\section{Boundary term of conditionally convergent lattice sums}

\subsection{Definitions and statement}

Gaussian units are used; energies and fields in SI units follow on multiplication by $1/(4\pi\varepsilon_0)$. A simulation cell of volume $V$ holds point charges $q_i$ at positions $\mathbf r_i$, with $\sum_i q_i=0$. It is repeated on a Bravais lattice with vectors $\mathbf n$ and reciprocal vectors $\mathbf G$, and no two charges of the array coincide. We write $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $\hat F(\mathbf k)=\int F(\mathbf x)e^{-i\mathbf k\cdot\mathbf x}d^3x$. The dipole moment and structure factor of the cell are
\begin{equation}
\mathbf M=\sum_i q_i\mathbf r_i,\qquad \rho(\mathbf k)=\sum_i q_i e^{-i\mathbf k\cdot\mathbf r_i}.
\end{equation}

For $\mathbf M\ne0$ the interaction of two cells decays as $n^{-3}$, so the sum over cells does not converge absolutely and its order must be specified. Let $\Omega$ be the ellipsoid obtained by applying $\mathsf A=\mathrm{diag}(A_x,A_y,A_z)$ to the unit ball, with volume $|\Omega|=4\pi\det\mathsf A/3$. A finite crystal consists of the $K$ whole cells with $\mathbf n\in R\Omega$, so that $KV/R^3\to|\Omega|$ as $R\to\infty$. In vacuum the energy of its central cell is
\begin{equation}\label{eq:direct}
E_R=\frac12\sum_{\mathbf n\in R\Omega}{\sum_{i,j}}'\frac{q_iq_j}{|\mathbf r_{ij}+\mathbf n|},
\end{equation}
where the prime omits $i=j$ at $\mathbf n=0$. The tin-foil Ewald energy, with splitting parameter $\kappa>0$, is
\begin{equation}\label{eq:tf}
\begin{split}
E_{\rm tf}={}&\frac12\sum_{\mathbf n}{\sum_{i,j}}'q_iq_j\frac{\mathrm{erfc}(\kappa|\mathbf r_{ij}+\mathbf n|)}{|\mathbf r_{ij}+\mathbf n|}\\
&+\frac{2\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\kappa^2}}{G^2}|\rho(\mathbf G)|^2-\frac{\kappa}{\sqrt\pi}\sum_iq_i^2 .
\end{split}
\end{equation}

The result to be derived is that the energy per cell tends to $E_{\rm tf}+E_b$, with a boundary term that in vacuum is
\begin{equation}\label{eq:vac}
E_b=\frac{2\pi}{V}\,\mathbf M\cdot\mathsf N\cdot\mathbf M,\qquad
\mathsf N=\frac{\det\mathsf A}{4\pi}\oint\frac{\mathbf u\otimes\mathbf u}{|\mathsf A\mathbf u|^3}\,d\omega .
\end{equation}
Here $\mathsf N$ is the depolarisation tensor, $\mathbf u$ a unit vector and $d\omega$ its element of solid angle. For a spherical crystal in a medium of relative permittivity $\varepsilon'\ge1$ the boundary term takes the de Leeuw--Perram--Smith form
\begin{equation}\label{eq:dlps}
E_b=\frac{2\pi|\mathbf M|^2}{(2\varepsilon'+1)V}.
\end{equation}

By reflection symmetry $\mathsf N$ is diagonal, with positive elements $N_\alpha$. Its trace is 1, because $\frac{1}{3}\oint|\mathsf A\mathbf u|^{-3}d\omega$ is the volume $4\pi/(3\det\mathsf A)$ of the region $|\mathsf A\mathbf x|\le1$. A sphere therefore has $N_\alpha=1/3$. For a spheroid $\mathsf A=\mathrm{diag}(1,1,\gamma)$ we have $N_x=N_y=(1-N_z)/2$ and, with $t=u_z$,
\begin{equation}\label{eq:spheroid}
N_z=\int_0^1\frac{\gamma t^2\,dt}{[1+(\gamma^2-1)t^2]^{3/2}}=
\begin{cases}
\dfrac{1}{1-\gamma^2}\Big(1-\dfrac{\gamma\arccos\gamma}{\sqrt{1-\gamma^2}}\Big),&\gamma<1,\\
\dfrac{1}{\gamma^2-1}\Big(\dfrac{\gamma\,\mathrm{arcosh}\,\gamma}{\sqrt{\gamma^2-1}}-1\Big),&\gamma>1.
\end{cases}
\end{equation}
Plate order is the limit $\gamma\to0$, where $N_z\to1$, and needle order along $z$ is the limit $\gamma\to\infty$, where $N_z\to0$; both are taken after $R\to\infty$. Equation~\eqref{eq:vac} then gives
\begin{equation}\label{eq:limits}
E_b^{\rm plate}=\frac{2\pi M_z^2}{V},\qquad E_b^{\rm needle}=\frac{\pi(M_x^2+M_y^2)}{V}.
\end{equation}

\subsection{Route A: direct summation in real space}

\paragraph{Isolating the long-range part.}
Write $1/r=\mathrm{erfc}(\kappa r)/r+g(r)$, where $g(r)=\mathrm{erf}(\kappa r)/r$ is smooth and $g(0)=2\kappa/\sqrt\pi$. The erfc part of Eq.~\eqref{eq:direct} converges absolutely to the first term of Eq.~\eqref{eq:tf}. In the part containing $g$ we add and subtract the terms omitted by the prime; the subtracted piece is the last term of Eq.~\eqref{eq:tf}. What remains is
\begin{equation}\label{eq:F}
\frac12\sum_{\mathbf n\in R\Omega}F(\mathbf n),\qquad F(\mathbf x)=\sum_{i,j}q_iq_j\,g(|\mathbf x+\mathbf r_{ij}|).
\end{equation}

Expand $F$ in powers of $\mathbf r_{ij}$. The zeroth order vanishes by neutrality, and the odd orders vanish on exchanging $i$ and $j$. Neutrality also gives $\frac12\sum_{i,j}q_iq_j\,\mathbf r_{ij}\otimes\mathbf r_{ij}=-\mathbf M\otimes\mathbf M$. Taylor's theorem with the integral remainder therefore yields
\begin{equation}\label{eq:taylor}
\begin{split}
F&=-(\mathbf M\cdot\nabla)^2g+\nabla\cdot\mathbf W,\\
\mathbf W&=\frac{1}{6}\sum_{i,j}q_iq_j\,\mathbf r_{ij}\int_0^1(1-t)^3(\mathbf r_{ij}\cdot\nabla)^3g(|\mathbf x+t\mathbf r_{ij}|)\,dt .
\end{split}
\end{equation}
At large distance $\mathbf W=O(x^{-4})$ and $F=O(x^{-3})$, and each further derivative lowers the power by one.

\paragraph{Replacing the sum by an integral.}
Let $C$ be a primitive cell of the lattice, and define
\begin{equation}
\Phi(\mathbf x)=\sum_{\mathbf n}\Big[F(\mathbf n+\mathbf x)-\frac1V\int_CF(\mathbf n+\mathbf y)\,d^3y\Big].
\end{equation}
The bracket is $O(n^{-4})$, so this series converges absolutely, as do its derivatives. Hence $\Phi$ is smooth and independent of the order of summation. Shifting $\mathbf x$ by a lattice vector changes a partial sum by $O(R^2)$ boundary terms of size $O(R^{-3})$, so $\Phi$ is periodic. Its mean over $C$ is zero by construction.

In the Fourier coefficient at $\mathbf G\ne0$ the subtracted constants drop out, and the integrals over the cells join into $\hat F(\mathbf G)/V$. This integral converges after one integration by parts, since $\nabla F$ is absolutely integrable. With $\hat g=4\pi e^{-k^2/4\kappa^2}/k^2$ and $\hat F=\hat g\,|\rho|^2$, the Fourier series at the origin is
\begin{equation}
\Phi(0)=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-G^2/4\kappa^2}}{G^2}|\rho(\mathbf G)|^2 .
\end{equation}
Thus $\Phi(0)/2$ is the second term of Eq.~\eqref{eq:tf}. The sum in Eq.~\eqref{eq:F} differs from the corresponding partial sum of $\Phi(0)/2$ by half the integral of $F/V$ over the $K$ cells. Their union differs from $R\Omega$ within a layer of volume $O(R^2)$, where $F=O(R^{-3})$. Consequently
\begin{equation}\label{eq:int}
E_b=\frac{1}{2}\lim_{R\to\infty}\frac{1}{V}\int_{R\Omega}F\,d^3x .
\end{equation}

\paragraph{The surface integral.}
By Eq.~\eqref{eq:taylor}, $F$ is a divergence, so Gauss's theorem moves the integral to the boundary, whose outward normal we call $\boldsymbol\nu$. The flux of $\mathbf W$ is $O(R^{-2})$, and $\nabla g$ approaches $-\mathbf x/x^3$ with an error that decays like a Gaussian. The surviving flux is independent of $R$:
\begin{equation}\label{eq:flux}
E_b=\frac{1}{2}\oint_{\partial\Omega}\frac{(\mathbf M\cdot\boldsymbol\nu)(\mathbf M\cdot\mathbf x)}{Vx^3}\,dS .
\end{equation}
On the ellipsoid put $\mathbf x=\mathsf A\mathbf u$, so that $\boldsymbol\nu\,dS=\det\mathsf A\;\mathsf A^{-1}\mathbf u\,d\omega$. The mixed terms $M_\alpha M_\beta$ with $\alpha\ne\beta$ integrate to zero by reflection symmetry. In the diagonal terms the factors $A_\alpha^{-1}$ and $A_\alpha$ cancel, and Eq.~\eqref{eq:vac} follows.

The same steps cover a circular cylinder of radius $R_\perp$ and half-length $R_z$. The boundary errors are bounded by a constant times $\oint x^{-3}dS\le4\pi(1/R_\perp+1/R_z)$, which vanishes when both lengths grow, in either order. In Eq.~\eqref{eq:flux} the coefficient of $M_z^2$ comes from the end caps, and the sum of the three diagonal integrals is the full solid angle $4\pi$. Hence
\begin{equation}
N_z=1-\frac{R_z}{\sqrt{R_z^2+R_\perp^2}},\qquad N_x=N_y=\frac{1-N_z}{2}.
\end{equation}
Letting $R_\perp\to\infty$ first, which sums infinite slabs of growing thickness, gives the plate term of Eq.~\eqref{eq:limits}. Letting $R_z\to\infty$ first, which sums infinite rods of growing radius, gives the needle term.

\paragraph{The surrounding medium.}
Let $\Omega$ be the unit ball, and place the crystal in a cavity of radius $R_c=R+d$, with fixed $d>\max_i|\mathbf r_i|$. The medium fills the space outside. A unit charge at $\mathbf r'$ in the cavity has the potential $\sum_l r'^{\,l}r^{-l-1}P_l(\cos\theta)$ for $r>r'$, where $\theta$ is the angle between $\mathbf r$ and $\mathbf r'$. The medium adds a regular solution of Laplace's equation inside the cavity,
\begin{equation}\label{eq:reaction}
\phi_{\rm r}(\mathbf r,\mathbf r')=-\sum_{l=0}^\infty\beta_l\,\frac{r^l\,r'^{\,l}}{R_c^{2l+1}}\,P_l(\cos\theta).
\end{equation}
Continuity of the potential at $R_c$ multiplies the exterior multipole of order $l$ by $1-\beta_l$. Continuity of the normal displacement then requires $(l+1)+l\beta_l=\varepsilon'(l+1)(1-\beta_l)$, so
\begin{equation}
\beta_l=\frac{(\varepsilon'-1)(l+1)}{\varepsilon'(l+1)+l},\qquad 0\le\beta_l<1 .
\end{equation}

Because the response is linear, the energy added to the central cell is
\begin{equation}
\Delta E=\frac12\sum_{\mathbf n\in R\Omega}\sum_{i,j}q_iq_j\,\phi_{\rm r}(\mathbf r_i,\mathbf r_j+\mathbf n).
\end{equation}
The term $l=0$ vanishes by neutrality. For $l>1$, each neutral source cell contributes differences of $r'^{\,l}P_l$, whose gradient in the cavity is at most $(l+1)R_c^{l-1}$. Since $r_i<d$ and $K=O(R^3)$, order $l$ is bounded by a constant times $(l+1)(d/R_c)^{l-1}$, and these orders together are $O(1/R)$. The term $l=1$ is $-\frac{1}{2}\beta_1K|\mathbf M|^2/R_c^3$, with $KV/R_c^3\to4\pi/3$. Adding its limit to the vacuum term of the sphere gives
\begin{equation}
E_b=\frac{2\pi}{3}\frac{|\mathbf M|^2}{V}\Big[1-\frac{2(\varepsilon'-1)}{2\varepsilon'+1}\Big]=\frac{2\pi|\mathbf M|^2}{(2\varepsilon'+1)V},
\end{equation}
which is Eq.~\eqref{eq:dlps}.

\subsection{Route B: field energy in reciprocal space}

\paragraph{Energy of the whole crystal.}
This route starts from the total Coulomb energy $U_R$ of the finite crystal and finds the limit of $U_R/K$. Replace every point charge by a smooth spherical cloud of the same charge, with a common profile narrow enough that no two clouds overlap. The form factor $f(k)$ of the profile is real, obeys $f(0)=1$ and decreases faster than any power. Two unit clouds interact through a potential $w(r)$ with $\hat w=4\pi f^2/k^2$. By Newton's shell theorem $w=1/r$ for separated clouds, so the replacement leaves all pair energies unchanged and adds a self-energy $U_s=\frac12w(0)\sum_iq_i^2$ per cell.

The charge density of the crystal has the transform $f\rho S_R$, where $S_R(\mathbf k)=\sum_{\mathbf n\in R\Omega}e^{-i\mathbf k\cdot\mathbf n}$. Parseval's theorem for the field energy gives
\begin{equation}\label{eq:parseval}
\frac{U_R}{K}=\int h\,d\mu_R-U_s,\qquad
h=\frac{2\pi f^2|\rho|^2}{k^2},\qquad
d\mu_R=\frac{|S_R|^2}{K}\frac{d^3k}{(2\pi)^3}.
\end{equation}
The function $h$ describes the contents of the cell, and the positive measure $\mu_R$ describes the shape of the crystal. Neutrality gives $\rho=-i\mathbf k\cdot\mathbf M+O(k^2)$, so that for $\mathbf k=k\mathbf u$
\begin{equation}\label{eq:small}
h(k\mathbf u)=2\pi(\mathbf u\cdot\mathbf M)^2+O(k).
\end{equation}
Thus $h$ is bounded, and continuous away from the origin, while its limit at the origin depends on the direction of approach.

\paragraph{Concentration on the Bragg peaks.}
The measure $\mu_R$ has the periodicity of the reciprocal lattice. Orthogonality of the phases $e^{-i\mathbf k\cdot\mathbf n}$ gives each Brillouin zone the weight $1/V$. Near a reciprocal vector put $\mathbf k=\mathbf G+\mathbf t/R$. Then $VS_R/R^3$ is a Riemann sum that tends to $\hat\chi(\mathbf t)$, where $\chi$ equals 1 in $\Omega$ and 0 outside. Therefore
\begin{equation}\label{eq:peak}
d\mu_R\to\frac{|\hat\chi(\mathbf t)|^2}{V|\Omega|}\frac{d^3t}{(2\pi)^3}.
\end{equation}
By Parseval's theorem this limit has the total weight $1/V$. It accounts for the entire weight of the zone, so the weight between the peaks tends to zero.

The rapid decrease of $h$ allows the limit to be taken zone by zone. A peak at $\mathbf G\ne0$ contributes $h(\mathbf G)/V$, whatever its shape. The peak at the origin averages Eq.~\eqref{eq:small} over directions with the weight \eqref{eq:peak}. With $\mathbf t=t\mathbf u$,
\begin{equation}\label{eq:split}
\lim_{R\to\infty}\frac{U_R}{K}=\Big[\frac1V\sum_{\mathbf G\ne0}h(\mathbf G)-U_s\Big]
+\frac{2\pi}{V|\Omega|}\int(\mathbf u\cdot\mathbf M)^2|\hat\chi(\mathbf t)|^2\frac{d^3t}{(2\pi)^3}.
\end{equation}

To identify the bracket, apply Poisson's summation formula to $v(r)=w(r)-\mathrm{erf}(\kappa r)/r$. This function is smooth and rapidly decreasing, and its transform is finite at $k=0$. The term $\mathbf G=0$ is removed by $\rho(0)=0$, leaving
\begin{equation}
\frac12\sum_{\mathbf n}\sum_{i,j}q_iq_j\,v(|\mathbf r_{ij}+\mathbf n|)=\frac{2\pi}{V}\sum_{\mathbf G\ne0}\frac{f^2-e^{-G^2/4\kappa^2}}{G^2}|\rho(\mathbf G)|^2 .
\end{equation}
The left side is $U_s$ plus the first and last terms of Eq.~\eqref{eq:tf}. Rearranging shows that the bracket is $E_{\rm tf}$, for any $\kappa$ and any admissible profile.

\paragraph{The central peak.}
For the ellipsoid, $\hat\chi(t\mathbf u)=\det\mathsf A\;\hat\chi_1(tH)$, where $H=|\mathsf A\mathbf u|$ and $\hat\chi_1$ belongs to the unit ball. Parseval's theorem for the ball reads $\int_0^\infty t^2\hat\chi_1^2\,dt=(2\pi)^3/3$, and so
\begin{equation}
\int_0^\infty|\hat\chi(t\mathbf u)|^2\frac{t^2\,dt}{(2\pi)^3}=\frac{(\det\mathsf A)^2}{3H^3}.
\end{equation}
Inserting this and $|\Omega|=4\pi\det\mathsf A/3$ into the last term of Eq.~\eqref{eq:split} gives Eq.~\eqref{eq:vac}.

\paragraph{The surrounding medium.}
A continuous body $\Omega$ with uniform polarisation $\mathbf P=\mathbf M/V$ carries the surface charge $\mathbf P\cdot\boldsymbol\nu$, with $\boldsymbol\nu$ the outward normal. This charge has the transform $-i\mathbf k\cdot\mathbf P\,\hat\chi$. The field energy of the body, per volume $V$, is therefore the last term of Eq.~\eqref{eq:split}. We take as a premise that the medium responds to this macroscopic charge and leaves the contribution of the peaks $\mathbf G\ne0$ unchanged.

In vacuum the field of the polarised body is
\begin{equation}
\boldsymbol{\mathcal E}(\mathbf x)=-4\pi\int\mathbf u\,(\mathbf u\cdot\mathbf P)\,\hat\chi(k\mathbf u)\,e^{ik\mathbf u\cdot\mathbf x}\frac{d^3k}{(2\pi)^3}.
\end{equation}
At fixed $\mathbf u$, $\hat\chi(k\mathbf u)$ is the one-dimensional transform of the area $D(p)$ of the section of $\Omega$ by the plane $\mathbf u\cdot\mathbf x=p$. For an ellipsoid $D(p)=\pi\det\mathsf A\,(H^2-p^2)/H^3$ when $|p|<H$, a condition met at every interior point. Extend $k$ over the whole real line and halve the angular integral. Fourier inversion, in the sense of distributions, gives
\begin{equation}
\int_{-\infty}^\infty k^2\hat\chi(k\mathbf u)e^{ikp}\,dk=-2\pi D''(p)=\frac{4\pi^2\det\mathsf A}{H^3}.
\end{equation}
This is independent of $p$, so the interior field is uniform and equals $-4\pi\mathsf N\mathbf P$.

With the medium present, try a total surface charge, fixed plus induced, of the form $\mathbf P^*\cdot\boldsymbol\nu$ with constant $\mathbf P^*$. The interior field is then $\boldsymbol{\mathcal E}_{\rm in}=-4\pi\mathsf N\mathbf P^*$, and the normal field just outside is $(\boldsymbol{\mathcal E}_{\rm in}+4\pi\mathbf P^*)\cdot\boldsymbol\nu$. The normal displacement must jump by $4\pi\mathbf P\cdot\boldsymbol\nu$, which holds over the whole surface if
\begin{equation}
\varepsilon'(\mathbf P^*-\mathsf N\mathbf P^*)+\mathsf N\mathbf P^*=\mathbf P .
\end{equation}
By the uniqueness theorem of electrostatics this solves the problem. The energy of the fixed charges in the linear medium is $\frac12\oint\phi\,\mathbf P\cdot\boldsymbol\nu\,dS=-\frac12|\Omega|\,\mathbf P\cdot\boldsymbol{\mathcal E}_{\rm in}$, where $\phi$ is the potential. Per cell this is
\begin{equation}\label{eq:general}
E_b=-\frac12\mathbf M\cdot\boldsymbol{\mathcal E}_{\rm in}=\frac{2\pi}{V}\sum_\alpha\frac{N_\alpha M_\alpha^2}{\varepsilon'(1-N_\alpha)+N_\alpha}.
\end{equation}
Setting $\varepsilon'=1$ returns Eq.~\eqref{eq:vac}, and setting $N_\alpha=1/3$ gives Eq.~\eqref{eq:dlps}.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes take a neutral cell of fixed point charges, copied identically throughout a crystal built from whole cells. The charges interact through vacuum inside the crystal. The exterior medium is linear, homogeneous and isotropic, and is in equilibrium with the charges.

The assignment of charges to the cell is part of these premises. Moving $q_i$ by a lattice vector $\mathbf n$ leaves $E_{\rm tf}$ unchanged but changes $\mathbf M$ by $q_i\mathbf n$. The boundary term is therefore a continuous function along a trajectory if the positions are followed continuously, without folding them back into the cell. Differentiating Eq.~\eqref{eq:general} gives the boundary force $-\partial E_b/\partial\mathbf r_i=q_i\boldsymbol{\mathcal E}_{\rm in}$.

\paragraph{Route A.}
The quantity computed is the energy of the central cell. The argument rests on the decay of $F$ and its derivatives and on a boundary that recedes from that cell in all directions. It covers ellipsoids and cylinders, including the iterated plate and needle orders. The crystal remains a set of discrete charges throughout, also in its coupling to the medium. That coupling is derived for a spherical cavity with a sharp wall, the geometry required by Eq.~\eqref{eq:reaction}.

\paragraph{Route B.}
The quantity computed is the mean energy of all cells, those at the surface included. The argument rests on the boundedness of $h$ and on the convergence \eqref{eq:peak} at fixed shape, so plates and needles are reached as limits of ellipsoids. The clouds add no restriction, since their profile cancels. The treatment of the medium adds the premise of a continuum coupling, and in return covers every ellipsoid. For the sphere, its result coincides with the one that Route A obtains without that premise.

For a fixed ellipsoid each $N_\alpha<1$, so Eq.~\eqref{eq:general} vanishes as $\varepsilon'\to\infty$: $E_{\rm tf}$ is the energy per cell of a crystal enclosed by a conductor. At fixed finite $\varepsilon'$ the plate limit is $2\pi M_z^2/V$, independent of $\varepsilon'$. For $M_z\ne0$ the conductor limit and the plate limit thus do not commute.

\subsection{Numerical check and a polarised BaTiO$_3$ supercell}

Take a simple cubic lattice of unit spacing, with two opposite unit charges per cell separated by $s=0.25$ along $z$. Equation~\eqref{eq:tf} with $\kappa=2$ gives $E_{\rm tf}=-4.14323$, and Eq.~\eqref{eq:direct} for a sphere of radius $R=3.5$ gives $E_R=-4.01235$. Their difference is $0.13088$, against the limit $2\pi s^2/3=0.13090$ from Eq.~\eqref{eq:vac}.

For tetragonal BaTiO$_3$ we use the compiled lattice constants $a=3.994$~\AA{} and $c=4.034$~\AA{} at 300~K (Wikipedia), with $c$ along $z$. The model has assumed point charges, in units of the elementary charge, of $2$ for Ba, $4$ for Ti and $-2$ for O. In fractional coordinates Ba is at $(0,0,0)$, Ti at $(\frac{1}{2}, \frac{1}{2}, \frac{1}{2})$, and O at $(\frac{1}{2}, \frac{1}{2}, 0)$, $(\frac{1}{2}, 0, \frac{1}{2})$ and $(0, \frac{1}{2}, \frac{1}{2})$. This reference cell is neutral and has no dipole moment.

Displace each Ti ion along $z$ by an assumed $\delta=0.1$~\AA. A supercell of $L\times L\times L$ formula units then has $M_z=L^3q_{\rm Ti}\delta$ and $V=L^3a^2c$, so the model polarisation is 0.0996~$\mathrm{C/m^{2}}$. For the surrounding medium we choose $\varepsilon'=5.75$, the compiled mean high-frequency dielectric constant of tetragonal BaTiO$_3$ (He, 2017). The table lists the model's boundary term for $L=4$ from Eq.~\eqref{eq:general}, together with the component $\mathcal E_z$ of the interior field in that equation.

\begin{center}
\begin{tabular}{lcccc}
\hline
Order and surroundings & $N_z$ & $E_b$ (eV) & $E_b/L^3$ (meV) & $\mathcal E_z$ (MV/cm)\\
\hline
Plate normal to $z$, vacuum & 1 & 14.4 & 225 & $-112$\\
Needle along $x$, vacuum & 1/2 & 7.20 & 112 & $-56.2$\\
Sphere, vacuum & 1/3 & 4.80 & 75.0 & $-37.5$\\
Sphere, medium $\varepsilon'$ & 1/3 & 1.15 & 18.0 & $-9.00$\\
Needle along $z$, vacuum & 0 & 0 & 0 & 0\\
Sphere, conductor & 1/3 & 0 & 0 & 0\\
\hline
\end{tabular}
\end{center}

Since $M_z$ and $V$ both scale as $L^3$, the boundary energy per formula unit and the interior field are independent of $L$. At fixed polarisation, enlarging the supercell does not reduce them.

How large must the permittivity of the surroundings be to remove the boundary term? The figure shows $E_b/L^3$ from Eqs.~\eqref{eq:general} and \eqref{eq:spheroid} against $\varepsilon'$ for spheroids of several aspect ratios $\gamma$, with the model polarisation held at 0.0996~$\mathrm{C/m^{2}}$ along $z$. Every curve falls to zero, but a flat crystal stays near the plate value of 225~meV as long as $\varepsilon'(1-N_z)\ll1$, so the permittivity needed grows without bound as $\gamma\to0$ and the conductor and plate limits do not commute.

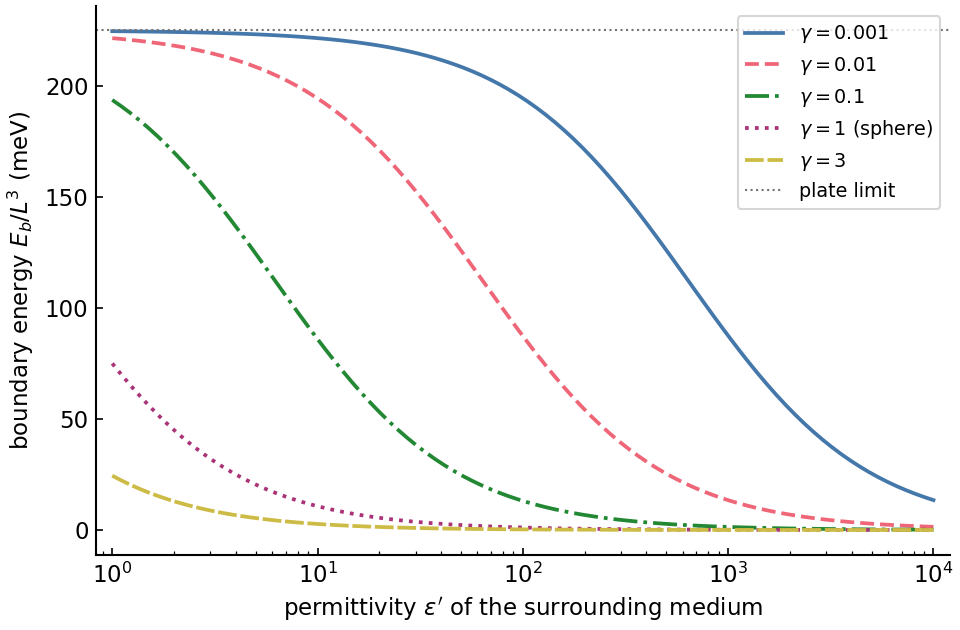

